# Reading the running coupling from areas

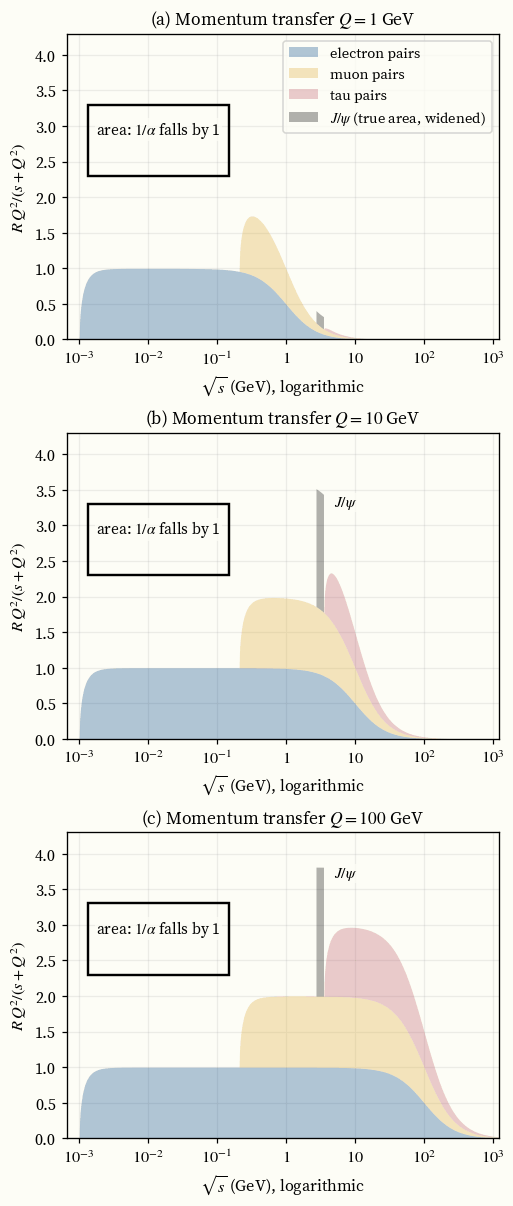

The areas show how vacuum polarization lowers $1/\alpha$, the inverse electromagnetic coupling, as the momentum transfer $Q$ grows. $R$ is the production rate at energy $\sqrt s$, relative to massless muon pairs. The calculation includes one-loop leptons and the $J/\psi$; other hadrons, left out here, lower $1/\alpha$ further.

**1. How much do electron pairs lower $1/\alpha$ at $Q=100$ GeV?**

The outlined box is about two decades wide and one unit high, so one decade at height 1 is worth about ½. In (c), replace the blue band's sloping right end by a vertical edge where it has fallen to half height. Count the decades from its left foot to that edge and halve the number: about 2.5.

**2. What do all three leptons add between $Q=10$ and $100$ GeV?**

From (b) to (c), the falling edge moves one decade to the right. Each lepton gains roughly one decade at height 1, so together they lower $1/\alpha$ by about $3\times½=1.5$. Another tenfold increase in $Q$ would add about the same again: the running is logarithmic.

**3. Does the $J/\psi$ also keep adding?**

Compare the grey strip's height above the yellow band in (b) and (c): it hardly grows. A single state sits at one energy, and once $Q$ is well above it, the weight $Q^2/(s+Q^2)$ is nearly 1. The strip is 0.11 decade wide. Multiply by its height in (c), then halve: the contribution levels off near 0.1.

**4. How fast does the $J/\psi$ decay into $e^+e^-$?**

The same photon coupling controls this decay and the strip's area. For a narrow state of mass $M$, the full drop is $3\Gamma_{ee}/(\alpha^2M)$, where $\Gamma_{ee}$ is the electronic decay width. The strip is centred near 3.1 GeV, so

$$\Gamma_{ee}\approx\frac{0.1\times3.1\ \text{GeV}}{3\times137^2}\approx5.5\ \text{keV}.$$

Strictly, this area gives the width without other vacuum polarization, about 4% below the physical one, a difference too small to read here. The drawn strip's width plays no separate role: only its area counts.